THE CONDITION 2M > 7 IN RARE-EARTH SUPEREXCHANGE, AND THE ±3/2 DOUBLET OF Ce₂Zr₂O₇

The line under comment. Two 4f ions, each in a Kramers doublet |±⟩ close to |J, ±M⟩, exchange electrons by one transfer and one return. "Each ion is acted on by one f†f operator, of rank at most 7. If 2M > 7, a flip of the doublet needs an admixture, and the coupling tends to the Ising form as the admixture goes to zero."

The comments take up one assumption, 2M > 7. For ±3/2 it does not hold, since 2M = 3.

1. Beside "one f†f operator, of rank at most 7"

An ion that receives an electron in f state α and gives one back from f state β is acted on by f_β f†_α = δ_αβ − f†_α f_β. This holds if every intermediate state costs the same energy U, because the energy denominator is then a number and not an operator.

An f state has orbital angular momentum 3 and spin 1/2, so its total angular momentum is 5/2 or 7/2. Two such angular momenta couple to at most 7. That is the rank bound. In terms of projections, f†_α f_β changes the M of the ion by m_α − m_β, and neither projection exceeds 7/2 in size. Hence |ΔM| ≤ 7.

2. Beside "if 2M > 7": where the assumption enters

Write the doublet as |±⟩ = √(1−ε²) |±M⟩ + ε |r±⟩, with |r±⟩ normalised and orthogonal to |±M⟩. The flip amplitude of an f†f operator O is

⟨−|O|+⟩ = (1−ε²) ⟨−M|O|M⟩ + terms with at least one factor ε.

The first term requires |ΔM| = 2M. The assumption 2M > 7 has one task in the derivation: it sets this term to zero. A coupling that flips both ions is then of order ε², and a coupling that flips one ion is of order ε. The coupling of S^z to S^z uses ΔM = 0 and is not restricted.

Without the assumption, ⟨−M|O|M⟩ may stay. The first correction to the Ising model is then of order ε⁰. It does not shrink as the doublet becomes pure, and its size has to be found from the hopping.

3. Beside "close to |J, ±M⟩": the doublet is pure here

Premises for the cerium ion: one 4f electron, the multiplet j = 5/2, a threefold axis z through the site, and ±3/2 as the ground doublet. A threefold crystal field joins states whose M differ by multiples of 3. Among M = −5/2 … 5/2, the state 3/2 has one possible partner, −3/2. These two are time-reversed partners of an odd-electron ion, and a time-even field has no matrix element between them. So ε = 0 within the multiplet, and any flip found below comes from the term that 2M > 7 would have removed.

4. Beside "rank": rank and ΔM are different labels

The flip operator |3/2⟩⟨−3/2| has ΔM = 3, so it needs rank 3 or more. Within j = 5/2 no rank exceeds 5. Expand it in tensor operators T_k normalised by Tr T_k†T_k = 1. The weight of rank k is the squared Clebsch–Gordan coefficient for coupling (5/2, 3/2) and (5/2, 3/2) to (k, 3). This gives 4/9 for k = 3, zero for k = 4 and 5/9 for k = 5. Both contributing ranks lie below the bound of 7, so the bound leaves the flip untouched. The name "octupolar" for this component covers the smaller part of its weight.

5. A gap to fill: how ±3/2 hops

Model bond, assumed: two cerium ions share one oxygen. The threefold axis of each ion, z₁ or z₂, points from the ion to that oxygen, and the angle between z₁ and z₂ is β = arccos(−1/3), or 109.5°. Paths through other oxygens are left out.

With one orbital and one spin factor per term,

|5/2, 3/2⟩ = −√(2/7) |m = 1, ↑⟩ + √(5/7) |m = 2, ↓⟩.

Hopping along z conserves both m and spin. The oxygen p shell has no m = 2, so the second part cannot hop. The first part reaches the p state with m = 1 and spin up, which is the state |3/2, 3/2⟩ of the p shell. If V is the p–f hopping for |m| = 1, the amplitude has size w = √(2/7) V. Time reversal gives the same size for −3/2. The phases of |+⟩ and |−⟩ on each ion are chosen so that both amplitudes equal +w.

6. A gap to fill: the two ions use different axes

The oxygen state reached from ion 2 is quantised along z₂, the one reached from ion 1 along z₁. Take the y axis of both ions along the normal to the plane of z₁ and z₂, so that a turn by β about y carries frame 1 into frame 2. The overlap of the two oxygen states is an element of the rotation matrix for angular momentum 3/2. Its corner elements are cubes of the spin-1/2 elements:

a = cos³(β/2) without a flip, and ∓b with b = sin³(β/2) for a flip.

Let all six p states lie at one energy distance Δ, and treat w in second order. Up to an overall sign, which drops out below, the ion-to-ion hopping matrix in the order +, − is

t = τ × ( a, −b ; b, a ), τ = w²/Δ = 2V²/(7Δ).

Since cos β = −1/3, cos²(β/2) = 1/3 and sin²(β/2) = 2/3. Therefore a² = (1/3)³ and b² = 8a². The hop that reverses the doublet has eight times the squared amplitude of the hop that keeps it.

7. A gap to fill: from hopping to exchange

Let c_± and d_± remove electrons from the doublets of ions 1 and 2. Define on ion 2

d′₊ = (a d₊ − b d₋)/√(a²+b²), d′₋ = (b d₊ + a d₋)/√(a²+b²).

This is a rotation, so d′ are proper fermion operators. The hopping becomes τ√(a²+b²) Σ c†_σ d′_σ plus its conjugate, which conserves σ.

Now apply second-order perturbation theory with cost U for moving an electron from one ion to the other. Processes with two holes on the oxygen are left out. The three triplet combinations of c and d′ do not hop: Pauli exclusion blocks two of them, and in the third the two amplitudes cancel. The singlet reaches two doubly occupied states, each with amplitude √2 τ√(a²+b²) in size. It is lowered by

Λ = 4τ²(a²+b²)/U.

Hence H = Λ (S₁·S₂′ − 1/4), where S₁ and S₂′ are the spin-1/2 operators built from c and d′.

The other f states add no coupling. An electron that hops into one of them must itself return, or the ion is left outside its doublet. The resulting operator acts on the ion the electron came from, is even under time reversal, and is therefore a constant on a Kramers doublet.

8. The correction itself

Return from d′ to d. With cos θ = (a²−b²)/(a²+b²) and sin θ = 2ab/(a²+b²),

S₂′ˣ = cos θ S₂ˣ + sin θ S₂ᶻ
S₂′ʸ = S₂ʸ
S₂′ᶻ = cos θ S₂ᶻ − sin θ S₂ˣ.

Writing H = Σ K_μν S₁^μ S₂^ν plus a constant gives

K_zz = K_xx = Λ cos θ = 4τ²(a²−b²)/U
K_yy = Λ = 4τ²(a²+b²)/U
K_xz = −K_zx = Λ sin θ = 8τ²ab/U.

K_zz is the Ising term. The rest is what the condition 2M > 7 would have removed for a pure doublet. Since |cos θ| ≤ 1, the Ising term does not exceed K_yy in size at any angle β. At β = 90° one has a = b: the Ising term vanishes and K_yy remains.

The couplings K_μν, in units of 4τ²/U and in the axes of comment 6, are plotted against the angle β between z₁ and z₂, with τ and U held fixed. The Ising term K_zz changes sign at a right angle, where K_yy has its minimum but stays positive. At the angle of the model bond, 109.5°, K_zz is negative and smaller in size than K_yy.

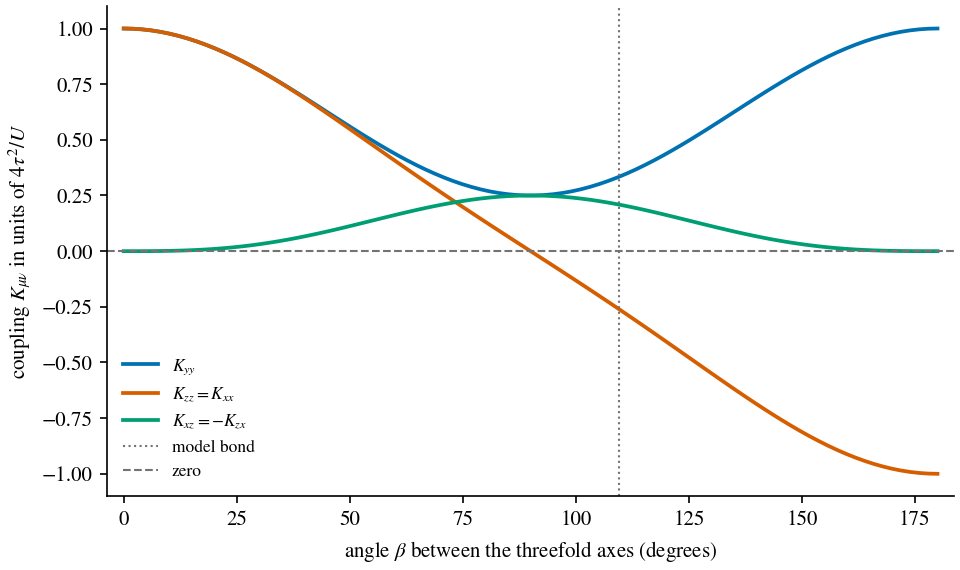

9. How large it is for ±3/2

With b² = 8a², cos θ = −7/9 and sin θ = 4√2/9. So

|K_yy| / |K_zz| = 9/7, or 1.29.

The hopping V and the energies Δ and U cancel from this ratio, which is fixed by the doublet and the angle. The correction is larger than the term it corrects.

For a scale in energy, take the assumed values V = 0.3 eV, Δ = 3 eV and U = 5 eV. Then τ = 8.57 meV, and the model bond has

K_yy = 0.0196 meV
K_zz = K_xx = −0.0152 meV
K_xz = −K_zx = 0.0123 meV.

These are couplings of the model bond, not measured couplings of Ce₂Zr₂O₇.

10. Beside K_xz = −K_zx: is this antisymmetric exchange real?

In the axes of comment 6 the off-diagonal part is D_y (S₁ᶻS₂ˣ − S₁ˣS₂ᶻ) with D_y = −Λ sin θ, the form of an antisymmetric exchange. Now turn the axes of ion 2 by 180° about z₂. The states ±3/2 acquire phases whose ratio is −1, so S₂ˣ and S₂ʸ change sign while S₂ᶻ stays. The new couplings are K_xz = K_zx = Λ sin θ, K_xx = −Λ cos θ and K_yy = −Λ. The off-diagonal part has become symmetric.

For doublets referred to local axes, then, "antisymmetric" depends on the choice of axes, and so does the sign of K_yy. The comparison in comment 9 does not. A turn by φ about a local z axis rotates the pair (Sˣ, Sʸ) by 3φ. It leaves K_zz alone, and it leaves the singular values of the x–y block at Λ and 7Λ/9.

11. Beside "Ising form": what the model would get wrong

Keep K_zz alone, and the four states of the bond form two pairs at ±|K_zz|/4. The ground level is twofold, with a gap |K_zz|/2 = 7Λ/18. Keep all terms, and comment 7 gives a single ground state below a threefold level, with gap Λ. Dropping the flips thus changes the degeneracy of the ground level and divides the gap by 18/7.

For the ±3/2 doublet, purity is therefore no argument for an Ising model. The argument needs 2M > 7 as well, which a Kramers doublet meets from M = 9/2 upward.